Ceria pulling on hydrolysed silicon nitride: which link breaks first?

QUESTION

I am trying to put numbers into the chemical tooth model for ceria polishing of a silicon nitride film. In my model, hydrolysis has cut every bond between one surface silicon atom and the film except a single Si–O–Si link. A ceria particle has bonded to the same atom through a Ce–O–Si link. As the particle moves away, it pulls on the chain

ceria – (Ce–O–Si link) – Si atom – (Si–O–Si link) – film.

If the Si–O–Si link breaks first, the silicon atom leaves with the ceria (extraction). If the Ce–O–Si link breaks first, the atom stays on the film (retention). Broken links do not re-form, and the first rupture settles the outcome.

The conditions are:

Temperature: T = 300 K
Pulling force along the chain: F = 400 pN
Duration of the pull: τ = 0.1 ms

I assume these parameters for the model; they are not measured properties of the materials:

Zero-force rupture rate of Ce–O–Si: k_Ce = 20 s⁻¹
Zero-force rupture rate of Si–O–Si: k_Si = 1 s⁻¹
Activation length of Ce–O–Si: x_Ce = 0.05 nm
Activation length of Si–O–Si: x_Si = 0.10 nm

(a) If the force is held constant until something breaks, what is the probability of extraction? Do I give each link half the force?
(b) At what force are the two outcomes equally likely?
(c) If the constant force acts only for the time τ, what fraction of such chains gives up its silicon atom?
(d) If the force instead rises linearly from zero to F during τ, can I still put the final F into the formula from (a)?

ANSWER

Don't halve the force. The links are in series, and the silicon atom between them has no other bond to the film or the ceria. With its inertia neglected, the forces on it must balance, so the pull of one link equals the pull of the other. Each link carries the full F.

Rupture rates under force

Take the activation length x as the distance, measured along the pull, from the bound state to the top of the rupture barrier. A force F lowers that barrier by the work F x. With x and the rate prefactor independent of force, the Boltzmann factor gives Bell's law:

r_Ce = k_Ce exp[F x_Ce/(k_B T)]
r_Si = k_Si exp[F x_Si/(k_B T)]

Here k_B is Boltzmann's constant, and k_B T = 4.142 pN nm. The exponents are pure numbers:

F x_Ce/(k_B T) = (400 pN × 0.05 nm)/(4.142 pN nm) = 4.829
F x_Si/(k_B T) = (400 pN × 0.10 nm)/(4.142 pN nm) = 9.657

The rates are therefore

r_Ce = 20 s⁻¹ × exp(4.829) = 2500 s⁻¹
r_Si = 1 s⁻¹ × exp(9.657) = 1.56 × 10⁴ s⁻¹

(a) Extraction probability at constant force

Let S(t) be the probability that both links are still intact at time t. The ruptures are independent random events, so

dS/dt = −(r_Ce + r_Si) S, with S(0) = 1,
S(t) = exp[−(r_Ce + r_Si) t].

Extraction between t and t + dt requires an intact chain at t and then a rupture of Si–O–Si. Its probability is r_Si S(t) dt. Summing over all times gives

P = ∫₀^∞ r_Si exp[−(r_Ce + r_Si) t] dt = r_Si/(r_Ce + r_Si).

Divide top and bottom by r_Si and insert Bell's law:

P = 1/{1 + (k_Ce/k_Si) exp[F (x_Ce − x_Si)/(k_B T)]}

With the numbers,

P = 1/[1 + (20 s⁻¹/1 s⁻¹) × exp(4.829 − 9.657)] = 0.862.

At zero force the same formula gives 0.0476. The pull favours extraction here because x_Si is larger than x_Ce: the same force lowers the Si–O–Si barrier by more. Halving the force would have given 0.359, which wrongly makes retention the likelier outcome.

(b) Force for equal odds

P = 1/2 requires r_Ce = r_Si. Taking the logarithm of that equality gives

F* = k_B T ln(k_Ce/k_Si)/(x_Si − x_Ce)
= 4.142 pN nm × ln(20)/(0.10 nm − 0.05 nm)
= 248 pN.

Your 400 pN lies above F*, in agreement with P > 1/2.

(c) A pull of limited duration

P is the share of ruptures that end in extraction. It does not say whether a rupture happens in time. For that, stop the integral at τ:

Y = ∫₀^τ r_Si exp[−(r_Ce + r_Si) t] dt
= P {1 − exp[−(r_Ce + r_Si) τ]}.

The total rate is r_Ce + r_Si = 1.81 × 10⁴ s⁻¹, so the mean time to the first rupture is its inverse, 0.0551 ms. Over the pull,

(r_Ce + r_Si) τ = 1.81 × 10⁴ s⁻¹ × 0.1 ms × (1 s/1000 ms) = 1.81,

and

Y = 0.862 × [1 − exp(−1.81)] = 0.722.

So a fraction 0.722 of the chains loses its silicon atom during the pull, and a fraction 0.163 is still intact at the end.

(d) A rising force

No, the final force alone is not enough. Some chains break earlier, at smaller forces, where the odds are different.

Write u = t/τ, so that the force at time t is uF and u runs from 0 to 1. Let a_Ce and a_Si be the two exponents calculated above for the final force. If Bell's law holds at each instant, the expected number of ruptures per unit u, for an intact chain, is

h_Ce(u) = k_Ce τ exp(a_Ce u)
h_Si(u) = k_Si τ exp(a_Si u).

The chain now survives with probability S(u) = exp[−H(u)], where H is the integral of h_Ce + h_Si from 0 to u:

H(u) = k_Ce τ [exp(a_Ce u) − 1]/a_Ce + k_Si τ [exp(a_Si u) − 1]/a_Si.

At the end of the pull H(1) = 0.213, so the fraction of chains that has ruptured in either way is

B = 1 − exp[−H(1)] = 0.192.

The extracted fraction counts the Si–O–Si ruptures alone. Numerical integration gives

Y_ramp = ∫₀¹ h_Si(u) exp[−H(u)] du = 0.145.

Among the chains that broke, the share that ended in extraction is

Y_ramp/B = 0.753, compared with P = 0.862 at the final force.

The ramp value has to be lower. At each u the share of ruptures that extract silicon is h_Si/(h_Ce + h_Si), which is the formula from (a) evaluated at the force uF. With x_Si > x_Ce this share grows with force. Y_ramp/B is its average over all ruptures, and those occur at forces up to F, so the average lies below the value at F.

The plot below shows both shares against F, which is the constant force for P and the final force for Y_ramp/B, with T = 300 K, a rise time of 0.1 ms and your link parameters held fixed. The constant-force curve crosses 1/2 at F*. The ramp curve lies below it and reaches equal odds only at a larger final force.

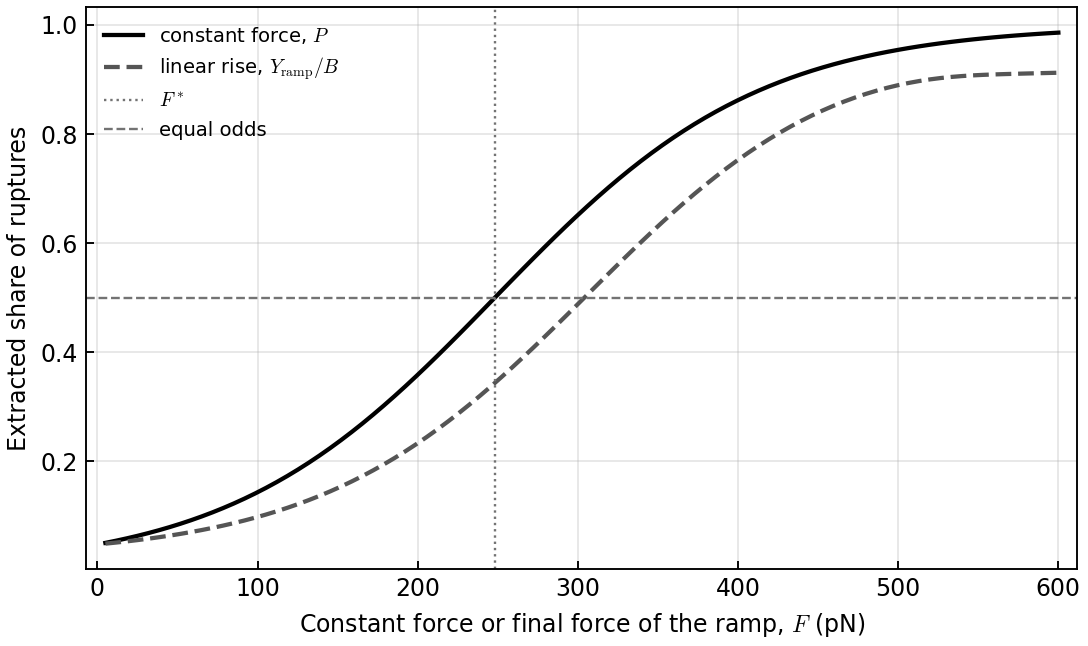

Summary for your model

(a) P = 0.862
(b) F* = 248 pN
(c) Y = 0.722 for a constant force lasting 0.1 ms
(d) Y_ramp = 0.145 for a linear rise over the same time; among the chains that broke, the extracted share is 0.753, not the 0.862 given by the final force.